Dear colleague,

An odd electron or hole in a doubly degenerate $\pi$ orbital of a regular ring stretches some bonds and compresses others. I shall derive these forces for you from H\"uckel bond orders, find the distortion and the Jahn--Teller energy $E_{\mathrm{JT}}$ that they produce, and put in numbers for a model of the benzene cation. To leading order in the coupling between electrons and bonds, and for a given coupling and bond stiffness, $E_{\mathrm{JT}}$ will turn out to be inversely proportional to the number of atoms in the ring, with an extra factor of two when the distortion is a pure bond alternation.

\section*{Premises}

The ring consists of $n\ge 3$ identical atoms, numbered $r=0,\dots,n-1$, with $r+n$ meaning the same atom as $r$. Bond $r$ joins atoms $r$ and $r+1$ and has the length $\ell+u_r$. I treat the $n$ extensions $u_r$ as independent coordinates: the bond angles take whatever values close the ring, and they do not enter the energy. The nuclei are clamped, in the Born--Oppenheimer sense, so every energy below refers to a potential surface and contains no vibrational energy.

Each atom carries one orbital $|r\rangle$, and these orbitals are orthonormal. The $\pi$ electrons are independent and move under a nearest-neighbour H\"uckel Hamiltonian whose resonance integrals are linear in the bond lengths. With the atomic level as the zero of energy,
\begin{equation}
H=\sum_{r}(\beta+\beta' u_r)\bigl(|r\rangle\langle r+1|+|r+1\rangle\langle r|\bigr)=H_0+V,
\label{eq:H}
\end{equation}
where $V$ is the part that contains the $u_r$. My sign convention is $\beta<0$ and $\beta'>0$, so stretching a bond reduces the magnitude of its resonance integral.

The rest of the molecule acts as a set of independent bond springs of stiffness $k_b$,
\begin{equation}
U=\frac{k_b}{2}\sum_r u_r^2-f\sum_r u_r .
\label{eq:U}
\end{equation}
The constant $f$ depends on the choice of the reference length $\ell$, and I fix it below.

Finally, I take the $\pi$ energy to first order in $V$. The displacements will turn out to be of order $\beta'/k_b$, which makes the first-order energy and the elastic energy both of order $\beta'^2/k_b$. A second-order term is of order $(\beta'u)^2/|\beta|$ at fixed $n$, and so carries an extra factor
\begin{equation}
\lambda=\frac{\beta'^2}{k_b|\beta|}.
\label{eq:lambda}
\end{equation}
The general results are therefore the leading terms for small $\lambda$ at fixed $n$. For the benzene cation I shall also derive the next term.

\section*{The regular ring and its closed shells}

All the sums we need follow from the geometric series: for integer $m$,
\begin{equation}
\sum_{r=0}^{n-1}e^{2\pi i m r/n}=
\begin{cases} n & \text{if $n$ divides $m$},\\ 0 & \text{otherwise}.\end{cases}
\label{eq:sum}
\end{equation}
Acting with $H_0$ on a wave running round the ring multiplies it by $\beta(e^{2\pi i j/n}+e^{-2\pi i j/n})$. The orbitals and levels of the regular ring are thus
\begin{equation}
|\psi_j\rangle=\frac{1}{\sqrt n}\sum_r e^{2\pi i j r/n}|r\rangle,
\qquad
\varepsilon_j=2\beta\cos\frac{2\pi j}{n},
\label{eq:levels}
\end{equation}
with integer $j$ in the range $-n/2<j\le n/2$, and Eq.~\eqref{eq:sum} shows that they are orthonormal. Because $\beta<0$, the levels rise with $|j|$. For each integer $k$ with $0<k<n/2$, the orbitals $j=\pm k$ form a degenerate pair, which I call $E_k$. I write $\theta=2\pi k/n$.

Our radical has all levels below $E_k$ full and all levels above it empty. The pair itself holds either one electron, which I denote by $s=+1$, or three electrons, that is one hole, which I denote by $s=-1$. In each case there is a closed-shell parent: the same ring with $E_k$ empty for $s=+1$, and with $E_k$ full for $s=-1$.

For a normalised orbital with coefficients $c_r$, Eq.~\eqref{eq:H} gives
\begin{equation}
\langle V\rangle=2\beta'\sum_r p_r u_r,
\qquad
p_r=\operatorname{Re}\,(c_r^{*}c_{r+1}),
\label{eq:V}
\end{equation}
which defines the bond order $p_r$ contributed by one electron in that orbital. For $|\psi_j\rangle$ it equals $n^{-1}\cos(2\pi j/n)$ on every bond. The first-order energy of a full shell is twice the trace of $V$ within the shell, and a trace is independent of the basis. We may therefore evaluate the energy of the parent with the orbitals \eqref{eq:levels}, and its first-order change is
\begin{equation}
2\beta' P\sum_r u_r,
\qquad
P=\frac{2}{n}\sum_{j\ \mathrm{occupied}}\cos\frac{2\pi j}{n}.
\label{eq:P}
\end{equation}
The closed shells pull equally on all bonds. I now choose $\ell$ as the equilibrium bond length of the regular parent. This means $f=2\beta'P$, so the linear terms of Eqs.~\eqref{eq:U} and \eqref{eq:P} cancel. Up to a constant, the energy of the parent is then $\tfrac12k_b\sum_r u_r^2$, and you can read each $u_r$ as a change of bond length from the parent to the radical.

\section*{The force of the odd particle}

Within $E_k$ we need degenerate perturbation theory. In a real basis of the pair, $V$ is a real symmetric $2\times2$ matrix, so its eigenvectors can be chosen real. The real normalised orbitals of the pair are $(e^{i\phi}|\psi_k\rangle+e^{-i\phi}|\psi_{-k}\rangle)/\sqrt2$, with coefficients
\begin{equation}
c_r(\phi)=\sqrt{\frac2n}\,\cos(\theta r+\phi).
\label{eq:real}
\end{equation}
The angle $\phi$ places the nodes on the ring, and the orbital at $\phi+\pi/2$ is the orthogonal partner of the one at $\phi$. The identity $2\cos A\cos B=\cos(A-B)+\cos(A+B)$ turns the bond order into
\begin{equation}
p_r=\frac1n\,\bigl[\cos\theta+C_r(\phi)\bigr],
\qquad
C_r(\phi)=\cos\bigl[\theta(2r+1)+2\phi\bigr].
\label{eq:p}
\end{equation}
It has a uniform part and a part that is modulated at twice the wave number of the orbital.

Let $v(\phi)$ be the expectation value \eqref{eq:V} for these bond orders. By the Rayleigh--Ritz principle, the two eigenvalues of $V$ within the pair are the minimum and the maximum of $v(\phi)$. In the ground state an added electron enters the lower orbital and adds the minimum of $v$ to the energy of the parent. A hole is made in the upper orbital and subtracts the maximum of $v$. In both cases the lower potential surface is, up to a constant, the minimum over $\phi$ of
\begin{equation}
W(u,\phi)=\frac{k_b}{2}\sum_r u_r^2+\frac{2s\beta'}{n}\sum_r\bigl[\cos\theta+C_r(\phi)\bigr]u_r .
\label{eq:W}
\end{equation}
The force that the odd particle exerts on bond $r$ is minus the derivative of the second term with respect to $u_r$:
\begin{equation}
F_r=-\frac{2s\beta'}{n}\cos\theta-\frac{2s\beta'}{n}\cos\left[\frac{2\pi k(2r+1)}{n}+2\phi\right].
\label{eq:F}
\end{equation}
A positive force lengthens the bond. An electron thus shortens the bonds on which its orbital is bonding, and a hole lengthens them. The first term preserves the symmetry of the ring. The second is the Jahn--Teller force, of amplitude $2\beta'/n$.

\section*{Relaxing the springs}

The lowest point of the surface is the minimum of $W$ over both $u$ and $\phi$. The two minimisations can be done in either order, and I begin with $u$ at fixed $\phi$.

Since $0<2k<n$, Eq.~\eqref{eq:sum} with $m=2k$ gives $\sum_r C_r=0$. Write $u_r=\bar u+d_r$, where $\bar u$ is the mean extension and $\sum_r d_r=0$. The cross terms vanish, and
\begin{equation}
W=\left[\frac{nk_b}{2}\bar u^2+2s\beta'\bar u\cos\theta\right]
+\sum_r\left[\frac{k_b}{2}d_r^2+\frac{2s\beta'}{n}C_r d_r\right].
\label{eq:split}
\end{equation}
The first bracket has its minimum, of depth $E_{\mathrm{sym}}$, at
\begin{equation}
\bar u=-\frac{2s\beta'\cos\theta}{nk_b},
\qquad
E_{\mathrm{sym}}=\frac{2\beta'^2\cos^2\theta}{nk_b}.
\label{eq:sym}
\end{equation}
This relaxation leaves the ring regular and the pair degenerate. I define $E_{\mathrm{JT}}$ as the further lowering of the energy, measured from this relaxed regular ring.

Completing the square in each term of the remaining sum gives the distortion and the energy $G$ gained by it:
\begin{equation}
d_r=-\frac{2s\beta'}{nk_b}\,C_r(\phi),
\qquad
G(\phi)=\frac{2\beta'^2}{n^2k_b}\sum_r C_r^2(\phi).
\label{eq:d}
\end{equation}
These $d_r$ add up to zero, as required, and $E_{\mathrm{JT}}$ is the largest value of $G(\phi)$. To find it, use $\cos^2A=(1+\cos2A)/2$:
\begin{equation}
\sum_r C_r^2=\frac n2+\frac12\operatorname{Re}\left[e^{i(2\theta+4\phi)}\sum_r e^{2\pi i(4k)r/n}\right].
\label{eq:C2}
\end{equation}
By Eq.~\eqref{eq:sum}, the last sum vanishes unless $n$ divides $4k$. As $0<4k<2n$, this happens for $n=4k$ and for no other case.

For $n\ne4k$ we have $\sum_rC_r^2=n/2$, and therefore
\begin{equation}
E_{\mathrm{JT}}=G(\phi)=\frac{\beta'^2}{nk_b}
\qquad\text{for every }\phi\quad(n\ne4k).
\label{eq:main}
\end{equation}
Each orientation of the orbital has its own pattern of bond lengths, and all these patterns have the same energy.

For $n=4k$ we have $\theta=\pi/2$, so $\bar u=0$ and $C_r=-(-1)^r\sin2\phi$. The bonds are alternately lengthened and shortened, and $\phi$ now sets the size and sign of this one pattern. The sum of squares is $n\sin^22\phi$, which gives
\begin{equation}
G(\phi)=\frac{2\beta'^2}{nk_b}\sin^22\phi,
\qquad
E_{\mathrm{JT}}=\frac{2\beta'^2}{nk_b}\quad(n=4k).
\label{eq:alt}
\end{equation}
The maximum is reached at $\phi=\pi/4$ and $\phi=3\pi/4$, which correspond to the two ways of placing alternating long and short bonds on the ring.

You can now trace the dependence on $n$. Normalisation makes the coefficients proportional to $n^{-1/2}$, so bond orders, forces and displacements are proportional to $1/n$. The energy gained per bond is quadratic in the force and goes as $1/n^2$, and there are $n$ bonds. For rings with the same $\beta'$ and $k_b$, the leading term of $E_{\mathrm{JT}}$ consequently falls as $1/n$ within each of the two cases $n\ne4k$ and $n=4k$. It is the same for an electron and a hole, and it does not contain $\beta$. The factor of two between Eqs.~\eqref{eq:alt} and \eqref{eq:main} is the mean of $C_r^2$ over the bonds: this is $1$ for full alternation and $1/2$ for the other patterns.

\section*{The two potential surfaces}

Minimising over $\phi$ first gives the shape of the surfaces. For $n\ne4k$ define
\begin{equation}
Q_c=\sqrt{\frac2n}\sum_r d_r\cos[\theta(2r+1)],
\qquad
Q_s=\sqrt{\frac2n}\sum_r d_r\sin[\theta(2r+1)].
\label{eq:Q}
\end{equation}
The two patterns are orthonormal, because $\sum_rC_r^2=n/2$ holds for every $\phi$. Distortions $d_r$ orthogonal to both feel no force, and I set them to zero. With $Q_c=\rho\cos\gamma$, $Q_s=\rho\sin\gamma$ and $g=\beta'\sqrt{2/n}$, the coupling term in Eq.~\eqref{eq:split} becomes
\begin{equation}
sg\,(Q_c\cos2\phi-Q_s\sin2\phi)=sg\rho\cos(2\phi+\gamma).
\label{eq:coupling}
\end{equation}
Its extremes over $\phi$ are $\pm g\rho$. Measured from the relaxed regular ring, the two surfaces are
\begin{equation}
W_\pm=\frac{k_b}{2}\rho^2\pm g\rho .
\label{eq:cone}
\end{equation}
They meet in a conical intersection at $\rho=0$. The lower one has a circular trough at $\rho=g/k_b$, whose depth $g^2/(2k_b)$ reproduces Eq.~\eqref{eq:main}. At the trough the upper surface lies higher by $2g^2/k_b=4E_{\mathrm{JT}}$.

For $n=4k$ the coupled coordinate is $Q_a=n^{-1/2}\sum_r(-1)^rd_r$, and the coupling term is $-sg_aQ_a\sin2\phi$ with $g_a=2\beta'/\sqrt n$. The surfaces are $\tfrac12k_bQ_a^2\pm g_a|Q_a|$. The lower one has two minima, at $Q_a=\pm g_a/k_b$, whose depth $g_a^2/(2k_b)$ reproduces Eq.~\eqref{eq:alt}. The vertical gap there is again $4E_{\mathrm{JT}}$.

\section*{The benzene cation}

With five $\pi$ electrons on six atoms, the benzene cation has one hole in $E_1$. Thus $n=6$, $k=1$, $s=-1$ and $\theta=\pi/3$, and Eq.~\eqref{eq:main} applies:
\begin{equation}
E_{\mathrm{JT}}=\frac{\beta'^2}{6k_b},
\qquad
E_{\mathrm{sym}}=\frac{\beta'^2}{12k_b},
\qquad
\bar u=\frac{\beta'}{6k_b}.
\label{eq:benzene}
\end{equation}
Consider the two points of the trough at which the orbital is even ($\phi=0$) or odd ($\phi=\pi/2$) under the reflection through atoms 0 and 3. Adding $\bar u$ to Eq.~\eqref{eq:d} gives, for bonds 0 to 5,
\begin{equation}
\begin{aligned}
\phi=0:&\quad (u_r)=\frac{\beta'}{6k_b}\,(2,-1,2,2,-1,2),\\
\phi=\pi/2:&\quad (u_r)=\frac{\beta'}{6k_b}\,(0,3,0,0,3,0).
\end{aligned}
\label{eq:patterns}
\end{equation}
The first structure has two short and four long bonds. The second has two long and four short bonds; its four short bonds keep the parent's length because each ends on a node of the orbital.

For these two structures we can go beyond first order in $V$ and find the term in $\lambda$. Hold the mean extension at $\bar u$, and put $d_1=d_4=q$ and $d_r=-q/2$ on the other four bonds. The springs then cost $\tfrac32k_bq^2$. The magnitudes of the resonance integrals are $t_a=t-\beta'q$ on bonds 1 and 4 and $t_b=t+\beta'q/2$ on the others, where $t=|\beta|-\beta'\bar u=|\beta|(1-\lambda/6)$.

The odd combinations $(|1\rangle-|5\rangle)/\sqrt2$ and $(|2\rangle-|4\rangle)/\sqrt2$ are coupled by $-t_a$ and give the levels $\pm t_a$. Among the even combinations, $(|0\rangle\pm|3\rangle)/\sqrt2$ is coupled by $-\sqrt2\,t_b$ to $(|1\rangle+|5\rangle\pm|2\rangle\pm|4\rangle)/2$, whose diagonal element is $\mp t_a$. Their levels obey $\varepsilon^2\pm t_a\varepsilon-2t_b^2=0$. The three bonding levels are therefore
\begin{equation}
-\frac{R+t_a}{2},\qquad-\frac{R-t_a}{2},\qquad-t_a,
\qquad\text{with}\quad R=\sqrt{t_a^2+8t_b^2}.
\label{eq:three}
\end{equation}
At $q=0$ the second belongs to the orbital $\phi=0$ and the third to $\phi=\pi/2$, and the five electrons have the energy $-7t$. Placing the hole in one or the other, and measuring from the regular ring, we obtain
\begin{equation}
\begin{aligned}
W_0(q)&=\tfrac32k_bq^2-\tfrac32R-\tfrac52t_a+7t,\\
W_{\pi/2}(q)&=\tfrac32k_bq^2-2R-t_a+7t.
\end{aligned}
\label{eq:full}
\end{equation}
Since $R^2=(3t+\beta'q)^2+2\beta'^2q^2$, we have $R=3t+\beta'q+\beta'^2q^2/(3t)+O(q^3)$, and to second order in $q$
\begin{equation}
W_0=\tfrac32k_bq^2+\beta'q-\frac{\beta'^2q^2}{2t},
\qquad
W_{\pi/2}=\tfrac32k_bq^2-\beta'q-\frac{2\beta'^2q^2}{3t}.
\label{eq:expanded}
\end{equation}
Without their last terms, these have minima at $q=-\beta'/(3k_b)$ and $q=+\beta'/(3k_b)$ respectively, each of depth $E_{\mathrm{JT}}$, in agreement with Eqs.~\eqref{eq:benzene} and \eqref{eq:patterns}. Evaluating the last terms at those minima gives the depths
\begin{equation}
D_0=E_{\mathrm{JT}}\left[1+\frac{\lambda}{3}+O(\lambda^2)\right],
\qquad
D_{\pi/2}=E_{\mathrm{JT}}\left[1+\frac{4\lambda}{9}+O(\lambda^2)\right].
\label{eq:depths}
\end{equation}
The two structures thus separate by $\lambda E_{\mathrm{JT}}/9$ at this order, and the one with two long bonds is the lower.

For the numbers I assume the round model parameters $\beta=-2.5$~eV, $\beta'=4$~eV/\AA{} and $k_b=45$~eV/\AA$^2$, so that $\lambda=0.142$. What follows are properties of this model ring. The Jahn--Teller force has the amplitude $\beta'/3=1.33$~eV/\AA. On ionisation the mean bond length grows by 1.48~pm, which releases $E_{\mathrm{sym}}=29.6$~meV. In the structure $\phi=0$, four bonds end up longer than in the parent by 2.96~pm and two shorter by 1.48~pm. In the structure $\phi=\pi/2$, two bonds are longer by 4.44~pm and four are unchanged. For either structure the bond-order estimate is
\begin{equation}
E_{\mathrm{JT}}=\frac{\beta'^2}{6k_b}=59.3\ \mathrm{meV},
\qquad
\frac{E_{\mathrm{JT}}}{hc}=478\ \mathrm{cm}^{-1},
\label{eq:number}
\end{equation}
with a vertical gap of 237~meV to the upper surface. Minimising the unexpanded energies \eqref{eq:full} numerically gives $D_0=62.3$~meV and $D_{\pi/2}=63.3$~meV. These exceed the bond-order estimate by 5.2 and 6.8 per cent, and they differ from each other by 0.95~meV.

How well does first order in $V$ describe the two surfaces? The figure compares the unexpanded energies \eqref{eq:full} with their first-order forms $\tfrac32k_bq^2\pm\beta'q$ for this model ring, with $\lambda=0.142$ and the mean extension held at $\bar u$. The two branches cross at the regular ring, $q=0$; the first-order curves reach $-E_{\mathrm{JT}}$ at $q=\pm2.96$~pm, and the unexpanded ones follow them closely, with minima only 3.1~meV deeper for $W_0$ and 4.0~meV deeper for $W_{\pi/2}$.

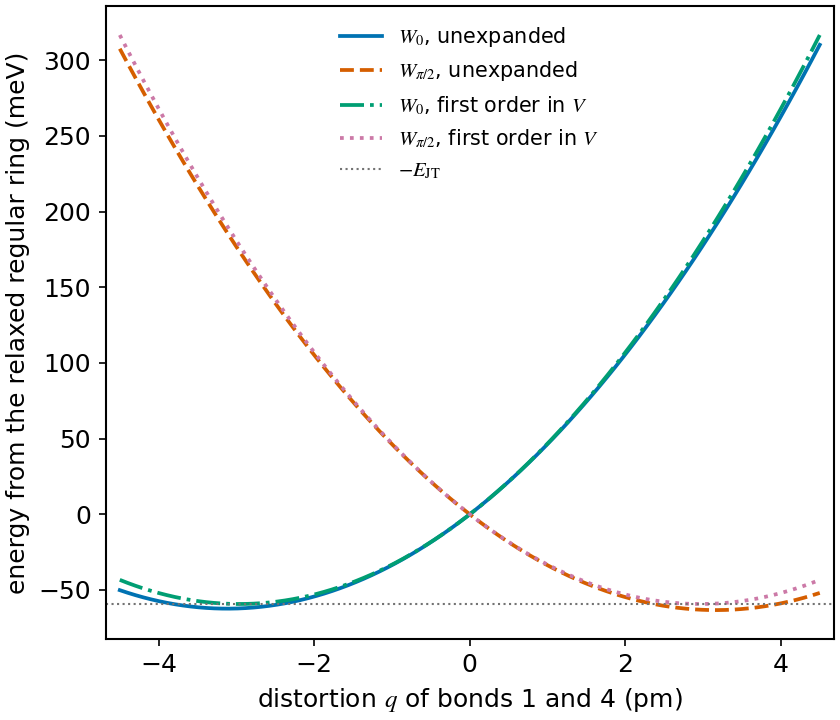

